SPREAD FROM TWO TRAP POPULATIONS IN ONE HfO₂ GATE STACK

PROBLEM

A model n-channel transistor has a gate stack that contains HfO₂. After a fixed bias-temperature stress, electrons sit in two kinds of trap: population 1 lies near the channel, population 2 lies far from it, towards the gate. The threshold shift ΔV is counted from the unstressed device, and trapped electrons make it positive. Averages and variances are taken over many nominally identical transistors.

The model rests on four premises.

1. The numbers of charged traps, n₁ and n₂, are independent Poisson variables with means N₁ and N₂.
2. Each charged trap adds its own step to ΔV, and the steps add up.
3. The steps of population i are exponentially distributed with mean hᵢ.
4. All steps are independent of each other and of n₁ and n₂.

The parameters are assumed values of the model:

near traps: N₁ = 1, h₁ = 6 mV
far traps: N₂ = 16, h₂ = 1.5 mV

The order h₁ > h₂ follows the electrostatics of a uniform charge sheet. Such a sheet shifts the threshold by its charge per area times the sum of thickness over permittivity of the layers between it and the gate. That sum grows as the sheet moves towards the channel.

Find:

(a) the mean and the standard deviation of ΔV;
(b) the apparent step, defined as variance/(2 × mean), and the trap number that goes with it;
(c) the fraction of transistors with ΔV above 60 mV and above 90 mV, compared with the fraction that a single population with the apparent step would give;
(d) the step that sets the decay of the far tail.

SOLUTION

Step 1. One population

Start with population i alone and hold its trap number fixed at n. An exponential step of mean h has variance h², so the sum of n independent steps has mean nh and variance nh².

PREDICT: now let n vary from device to device. Is the variance of the shift Nh², or more?

It is more, because there are two sources of spread. The law of total variance adds the average of the variance at fixed n to the variance of the mean at fixed n:

Var = E[n h²] + Var[n h] = N h² + h² Var[n]

A Poisson number has Var[n] = N, so the two parts are equal:

mean = N h
Var = 2 N h²

Half of the variance comes from the unequal steps, and half from the unequal trap numbers. For a single population, Var/(2 × mean) therefore returns the step h itself.

Step 2. Both populations

Means add. Variances add too, because the populations are independent and their covariance is zero:

M = N₁h₁ + N₂h₂
σ² = 2(N₁h₁² + N₂h₂²)

The mean, with units:

N₁h₁ = 1 × 6 mV = 6 mV
N₂h₂ = 16 × 1.5 mV = 24 mV
M = 30 mV

PREDICT: the near traps supply 20 % of the mean shift. Do they supply the same share of the variance?

The variance, with units:

2N₁h₁² = 2 × 1 × (6 mV)² = 72 mV²
2N₂h₂² = 2 × 16 × (1.5 mV)² = 72 mV²
σ² = 144 mV²
σ = 12 mV

The near traps supply 50 % of the variance, a larger share than their share of the mean. The step enters the variance squared and the mean to the first power.

This answers (a): M = 30 mV and σ = 12 mV.

Step 3. The apparent step

Suppose that someone knows M and σ² and reads them as the result of one population. By Step 1 the step that they infer is

h_app = σ²/(2M) = (N₁h₁² + N₂h₂²)/(N₁h₁ + N₂h₂)

PREDICT: this is an average of h₁ and h₂. What are the weights: the trap numbers, or something else?

Write each term of the numerator as (Nᵢhᵢ) × hᵢ. Then

h_app = w₁h₁ + w₂h₂, with wᵢ = Nᵢhᵢ/M

The weights are the shares of the mean shift. They are positive and add up to 1, so h_app lies between h₂ and h₁. Here

h_app = 144 mV² / (2 × 30 mV) = 2.40 mV

An average weighted by trap number would give 1.76 mV instead.

The single population that reproduces the mean must contain

N_app = M/h_app = 30 mV / 2.40 mV = 12.5

traps on average. It reproduces the variance as well, since 2N_app h_app² = 2M h_app = σ². The model itself holds N₁ + N₂ = 17 charged traps on average, so the single-population reading undercounts them.

This answers (b): h_app = 2.40 mV and N_app = 12.5.

Step 4. The tail of one population

Two distributions now share the same mean and variance: the two-population model and its single-population substitute.

PREDICT: do they also put the same fraction of transistors above a high limit?

To find out, first take one population with mean number N and mean step h, and measure the shift in units of the step: y = x/h, a pure number. The sum of n exponential steps exceeds y when a Poisson process of unit rate has fewer than n events between 0 and y. The probability of this is e^(−y) Σₖ yᵏ/k!, with k from 0 to n − 1. Averaging over the Poisson number n gives the fraction above y:

T(N, y) = Σₙ e^(−N) (Nⁿ/n!) e^(−y) Σₖ yᵏ/k!, with n = 1, 2, 3, … and k = 0, …, n − 1

The density of y for y > 0 follows in the same way from the density yⁿ⁻¹e^(−y)/(n − 1)! of n summed steps:

g(N, y) = Σₙ e^(−N) (Nⁿ/n!) yⁿ⁻¹ e^(−y)/(n − 1)! = e^(−N−y) √(N/y) I₁(2√(Ny))

Here I₁ is the modified Bessel function of the first kind and order 1, whose power series is the sum over n. In addition, a fraction e^(−N) of the transistors has no charged trap of this population and sits at y = 0.

Step 5. The tail of both populations

Sort the transistors by the shift that the far traps cause. There are three cases.

A. No far trap is charged. The near traps must exceed x alone.
B. The far traps exceed x alone. The near traps do not matter.
C. The far traps give h₂y, between 0 and x. The near traps must supply more than x − h₂y.

Adding the three probabilities gives

P(x) = e^(−N₂) T(N₁, x/h₁) + T(N₂, x/h₂) + ∫ g(N₂, y) T(N₁, (x − h₂y)/h₁) dy

with y running from 0 to x/h₂. Every argument is a pure number.

PREDICT: which case dominates at x = 90 mV?

The arguments are x/h₁ = 15 and x/h₂ = 60. The terms are

A: 1.29 × 10⁻¹²
B: 4.16 × 10⁻⁸
C: 5.38 × 10⁻⁴

Case C is the largest: in most transistors above this limit, both populations contribute to the shift.

The single-population substitute gives T(N_app, x/h_app). Side by side:

limit 60 mV: two populations 0.0205, substitute 0.0156, ratio 1.31
limit 90 mV: two populations 5.38 × 10⁻⁴, substitute 9.36 × 10⁻⁵, ratio 5.74

This answers (c). At both limits the substitute predicts too few transistors, and the ratio of the two fractions grows from the lower limit to the higher one. Equal means and variances do not make the tails equal.

The plot below shows the fraction of transistors above a limit x for the two populations, with N₁ = 1, h₁ = 6 mV, N₂ = 16 and h₂ = 1.5 mV, and for the substitute with the same mean and variance. Towards high limits the substitute falls more steeply, and the gap between the curves widens.

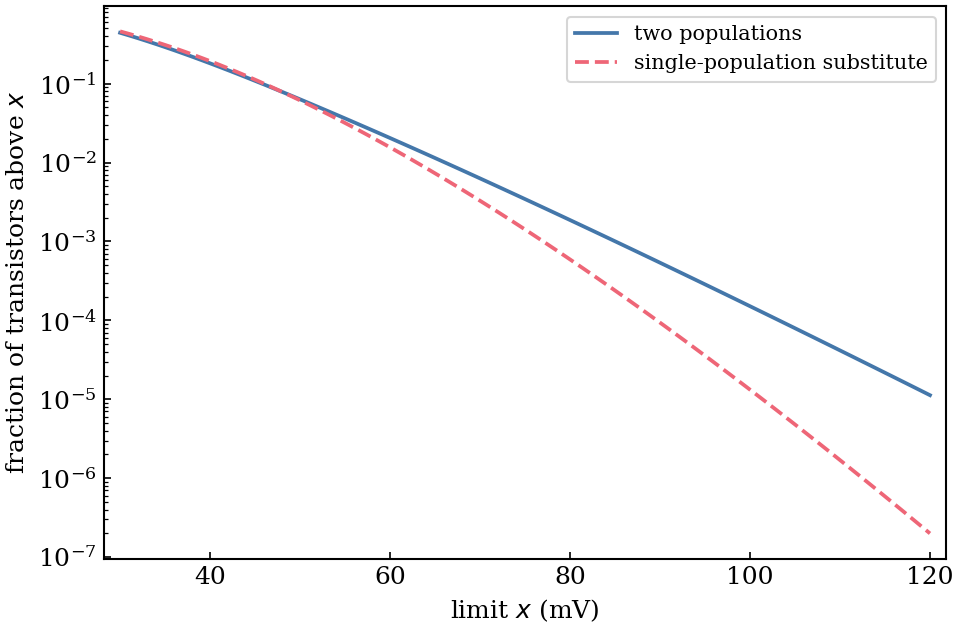

Step 6. The far tail

PREDICT: let x grow without bound. Does ln P(x) fall with a slope set by h_app, by h₂ or by h₁?

Two bounds settle it. For the lower bound, keep the transistors with at least one charged near trap, a fraction 1 − e^(−N₁). One of their near steps exceeds x with probability e^(−x/h₁), and the other steps can only add to the shift. Hence

P(x) ≥ (1 − e^(−N₁)) e^(−x/h₁)

For the upper bound, take a number s with 0 < s < 1/h₁. The average of e^(s × step) over an exponential step is 1/(1 − hs). Averaging its n-th power over the Poisson number n gives exp[Nhs/(1 − hs)] for one population. Independent populations multiply:

E[e^(sΔV)] = exp[N₁h₁s/(1 − h₁s) + N₂h₂s/(1 − h₂s)]

This is finite because h₂ < h₁. Markov's inequality then gives

P(x) ≤ e^(−sx) E[e^(sΔV)]

Take −ln P(x)/x and let x → ∞. The lower bound on P shows that the limit cannot exceed 1/h₁. The upper bound shows that it cannot be below s, for any s less than 1/h₁. Therefore

−ln P(x)/x → 1/h₁

The larger step sets the decay. The trap numbers and the smaller step drop out of this limiting rate, provided that N₁ > 0. The same argument for the substitute gives the rate 1/h_app, which is faster because h_app < h₁. The ratio of the two tails thus grows without bound.

With numbers:

two populations: 1/h₁ = 0.167 per mV
substitute: 1/h_app = 0.417 per mV

PREDICT: can h₁ be read off from the two fractions in Step 5?

Between the two limits the mean decay length is

(90 mV − 60 mV)/ln(0.0205/5.38 × 10⁻⁴) = 8.24 mV

This is longer than h₁ = 6 mV. The limiting slope has not been reached between these limits, so the decay length there overestimates the larger step.

This answers (d): the far tail decays with the near-trap step h₁ = 6 mV, not with the apparent step of 2.40 mV.

RESULT

(a) M = 30 mV, σ = 12 mV
(b) h_app = 2.40 mV, N_app = 12.5
(c) 0.0205 above 60 mV and 5.38 × 10⁻⁴ above 90 mV; the substitute gives 0.0156 and 9.36 × 10⁻⁵
(d) the larger step, h₁ = 6 mV

These values belong to the model with its assumed parameters. They hold for independent Poisson trap numbers and independent, additive, exponential steps.

TRY IT YOURSELF

Double both trap numbers and keep the steps. Predict what happens to M, σ, h_app and the limiting decay rate before you read on.

M doubles to 60 mV. The variance doubles too, so σ grows by the factor √2 to 17.0 mV. Their combination h_app = σ²/(2M) stays at 2.40 mV, and the limiting rate stays at 1/h₁.